# How long must a critical strip be?

**Student:** For a cylinder of circumference $M$ at a quantum Hall plateau transition, I have $\Lambda_c=\xi_M/M=1/[\pi(\alpha_0-2)]$. With an assumed bulk exponent $\alpha_0=$ 2.26, that gives 1.22. Why can't I use the same formula for a strip with reflecting edges?

**Lecturer:** Two things change: the conformal map and the exponent. For amplitudes measured at the edges, the strip result is

$$\Lambda_c^{\rm strip}=\frac{2}{\pi(\alpha_s-2)},$$

where $\alpha_s>2$ is the boundary exponent. Take a model two-dimensional electron channel with an assumed $\alpha_s=$ 2.4. Then $\Lambda_c^{\rm strip}=$ 1.59. Both formulas contain one assumption that I want to examine: the separation $s$ between the two points is much larger than $M$.

**Student:** Before we drop that one, which assumptions do you keep?

**Lecturer:** The electrons are noninteracting and phase coherent. The strip is infinite in both directions, and its two edges are reflecting. In the scaling form $\Lambda=F(xM^{1/\nu},uM^y)$, $x$ measures the detuning from the transition, $\nu>0$ is the localisation exponent, and $u$ is an irrelevant field with $y<0$. I set $x=u=0$. I also assume conformal invariance at this critical point.

## From the exponent to a decay law

**Student:** What exactly decays along the strip?

**Lecturer:** Let $g>0$ be the squared critical amplitude between two edge points. Its disorder-averaged moments in a half plane are taken to be two-point functions of primary boundary fields:

$$\langle g^q\rangle=C_q\left(\frac{a}{r}\right)^{2\Delta_q},$$

for $q$ near zero. Here $r$ is the separation, $a$ is a fixed microscopic length, and $C_q$ and $\Delta_q$ are differentiable. Since $g^0=1$, we have $C_0=1$ and $\Delta_0=0$. Differentiating at $q=0$ gives

$$\langle\ln g\rangle=C'_0-2\delta\ln\frac{r}{a},\qquad \delta=\left.\frac{d\Delta_q}{dq}\right|_{q=0}.$$

**Student:** And where does $\alpha_s$ come in?

**Lecturer:** Through the wave function at the edge of a critical sample of linear size $L$. The same dimensions are taken to govern its moments:

$$\langle(L^2|\psi|^2)^q\rangle=B_q\left(\frac{L}{a}\right)^{-\Delta_q}.$$

Differentiate again at $q=0$. The typical value $\exp\langle\ln|\psi|^2\rangle$ scales as $L^{-(2+\delta)}$. The exponent is defined by $L^{-\alpha_s}$, so $\delta=\alpha_s-2$.

## Where the assumption enters

**Student:** Now put it on the strip. Do I use $w=(M/2\pi)\ln z$?

**Lecturer:** That map closes the plane into a cylinder. For the strip, use

$$w=\frac{M}{\pi}\ln z,\qquad z=e^{\pi w/M},$$

with $z$ in the upper half plane. Write $w=\sigma+i\tau$, with $0\le\tau\le M$. The edge $\tau=0$ maps to the positive real axis, and $\tau=M$ maps to the negative real axis.

Under this map, covariance of primary fields replaces $r$ by an effective distance $\rho$:

$$\rho^2=\frac{|z_1-z_2|^2}{|z'_1||z'_2|},\qquad z'=\frac{dz}{dw}=\frac{\pi z}{M}.$$

For two points on the same edge, a distance $s$ apart, this becomes

$$\rho=\frac{2M}{\pi}\sinh\frac{\pi s}{2M}.$$

**Student:** That isn't an exponential. Where does the localisation length come from?

**Lecturer:** From the long-distance step. Without approximation,

$$\rho=\frac{M}{\pi}e^{\pi s/2M}\left(1-e^{-\pi s/M}\right).$$

The assumption $s\gg M$ removes the bracket. Then $\langle\ln g\rangle$ falls linearly, with slope $-\pi\delta/M$. The convention for the localisation length is that $\langle\ln g\rangle$ has slope $-2/\xi_M$, because $g$ is a squared amplitude. Equating the slopes gives $\xi_M/M=2/(\pi\delta)$, which is the strip formula.

## Dropping the assumption

**Student:** Suppose I keep the bracket. Which length do I then call the localisation length?

**Lecturer:** Define a local one by the slope at separation $s$:

$$\frac{2}{\xi(s)}=-\frac{d\langle\ln g\rangle}{ds},\qquad \Lambda(s)=\frac{\xi(s)}{M}.$$

Differentiating $\langle\ln g\rangle=C'_0-2\delta\ln(\rho/a)$ gives

$$\frac{1}{\Lambda(s)}=\frac{\pi\delta}{2}\coth\frac{\pi s}{2M},$$

and hence

$$\Lambda(s)=\Lambda_c^{\rm strip}\tanh\frac{\pi s}{2M}.$$

With $p=e^{-\pi s/M}$, the hyperbolic tangent is

$$\tanh\frac{\pi s}{2M}=\frac{1-p}{1+p}=1-2p+\frac{2p^2}{1+p}.$$

The first correction is therefore

$$\frac{\Lambda(s)-\Lambda_c^{\rm strip}}{\Lambda_c^{\rm strip}}\simeq-2e^{-\pi s/M}.$$

The remainder is positive and smaller than $2p^2$, so the first correction overstates the reduction.

**Student:** Why differentiate at all? I could divide $-\langle\ln g\rangle$ by $2s$.

**Lecturer:** That ratio contains the intercept as well as the slope. Multiplied by $M$, it is

$$-\frac{M\langle\ln g\rangle}{2s}=\frac{\pi\delta}{2}+\frac{M}{s}\left[\delta\ln\frac{M}{\pi a}-\frac{C'_0}{2}+\delta\ln(1-p)\right].$$

Unless the constant terms in the bracket cancel, the error falls as $M/s$ at fixed $M$. It also depends on $a$ and $C'_0$. The slope removes both quantities and leaves the exponential correction.

## The size in the strip

**Student:** Give me a geometry, then.

**Lecturer:** Let the model channel be 400 nm wide, with edge points 400 nm apart. The long-distance formula gives $\xi_M=$ 637 nm. The local slope gives $\xi(s)=$ 584 nm, or $\Lambda(s)=$ 1.46. The full reduction is 8.28 %, and the first correction alone predicts 8.64 %.

The same formulas at three separations give:

| $s/M$ | Full reduction of $\Lambda$ (%) | First correction, magnitude (%) |
|---|---|---|
| 1/2 | 34.4 | 41.6 |
| 1 | 8.28 | 8.64 |
| 2 | 0.373 | 0.373 |

These percentages don't depend on $\alpha_s$, because $\delta$ cancels from $\Lambda(s)/\Lambda_c^{\rm strip}$.

**Student:** But if I want $\alpha_s$ from the slope, does the error matter?

**Lecturer:** Insert $\Lambda(s)$ into the long-distance formula and solve for the apparent exponent:

$$\alpha_{\rm app}=2+(\alpha_s-2)\coth\frac{\pi s}{2M}.$$

In our geometry this yields 2.436 instead of the assumed 2.4. The short separation makes the typical edge amplitude seem to fall faster with system size than it does in the model.

**Student:** I don't have a derivative. I have averages at two separations.

**Lecturer:** Then use their difference. For separations $s_1<s_2$, the finite slope defines

$$\frac{1}{\Lambda_{12}}=\frac{\delta M}{s_2-s_1}\ln\frac{\sinh(\pi s_2/2M)}{\sinh(\pi s_1/2M)}.$$

The intercept cancels here too. Expanding the logarithm to first order in the two exponentials gives

$$\frac{\Lambda_c^{\rm strip}}{\Lambda_{12}}\simeq1+\frac{2M}{\pi(s_2-s_1)}\left(e^{-\pi s_1/M}-e^{-\pi s_2/M}\right).$$

For separations of 400 nm and 800 nm, the full expression gives $\Lambda_{12}=$ 1.55. This lies 2.62 % below the long-distance value. The finite slope averages the local decay rate between $s_1$ and $s_2$, and that rate approaches its limit as $s$ grows.

## Can a wider strip remove it?

**Student:** Why not make the strip wider and extrapolate to infinite $M$?

**Lecturer:** Check what you hold fixed. The correction depends on $s/M$. If you enlarge both lengths by the same factor, $\tanh(\pi s/2M)$ stays the same and the bias survives. If you enlarge $M$ at fixed $s$, the ratio $s/M$ falls and the bias grows. You have to increase $s/M$.

**Student:** By how much?

**Lecturer:** The full relative reduction is $2p/(1+p)$, which is smaller than $2p$. To keep it below a tolerance $\epsilon$, it is sufficient that

$$\frac{s}{M}\ge\frac{1}{\pi}\ln\frac{2}{\epsilon}.$$

For $\epsilon=$ 1 %, the right-hand side is 1.69. In our channel, that means a separation of 675 nm.

**Student:** Is there a way to reduce the error without a longer separation?

**Lecturer:** Put the second point on the opposite edge and let $s$ be the longitudinal separation. Its image $z_2$ is now negative, so the difference $|z_1-z_2|$ becomes a sum of magnitudes:

$$\rho_{\rm opp}=\frac{2M}{\pi}\cosh\frac{\pi s}{2M}.$$

The multiplicative coefficient of the moment may differ from $C_q$, but it doesn't depend on $s$ and drops out of the slope. The inverse local length becomes

$$\frac{1}{\Lambda_{\rm opp}(s)}=\frac{\pi\delta}{2}\tanh\frac{\pi s}{2M}.$$

The correction has changed sign: $\Lambda_{\rm opp}(s)$ lies above the long-distance value.

**Student:** So I average the two inverse lengths?

**Lecturer:** Yes. The identity $(\coth v+\tanh v)/2=\coth 2v$ gives

$$\frac12\left[\frac{1}{\Lambda(s)}+\frac{1}{\Lambda_{\rm opp}(s)}\right]=\frac{\pi\delta}{2}\coth\frac{\pi s}{M}.$$

The terms of order $e^{-\pi s/M}$ cancel. The first relative correction to the averaged inverse length is $2e^{-2\pi s/M}$. At the original separation of 400 nm, it is 0.373 %.

$s/M$ runs along the horizontal axis of the plot, and the curves show $\Lambda(s)$, $\Lambda_{\rm opp}(s)$ and the reciprocal of the averaged inverse length, all for $\alpha_s=$ 2.4. The same-edge result approaches the long-distance value from below and the opposite-edge result from above. The averaged result also comes from below, but stays closest to that value throughout.

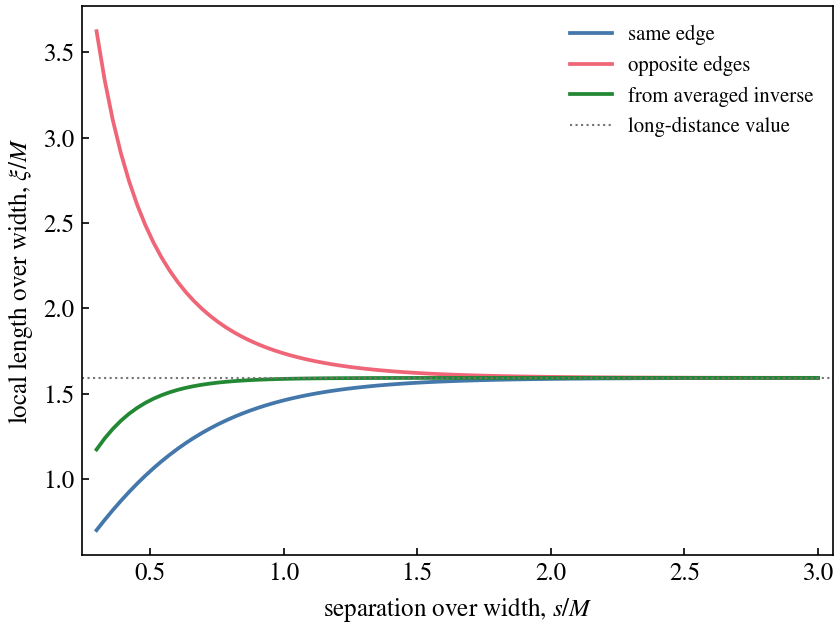

**Student:** And my cylinder? Does it have the same error as a single edge of the strip?

**Lecturer:** Use your map, $z=e^{2\pi w/M}$, for two points at the same transverse coordinate. The effective distance is $(M/\pi)\sinh(\pi s/M)$. With the bulk relation $\delta=\alpha_0-2$, the local result is

$$\Lambda_{\rm cyl}(s)=\frac{1}{\pi(\alpha_0-2)}\tanh\frac{\pi s}{M}.$$

Its first relative correction is $-2e^{-2\pi s/M}$. At equal $M$, the single-edge strip therefore needs twice the separation to reach the same relative error as the cylinder. For the strip, the long-distance formula is the limit $s/M\to\infty$, and the factor $\tanh(\pi s/2M)$ restores the finite separation.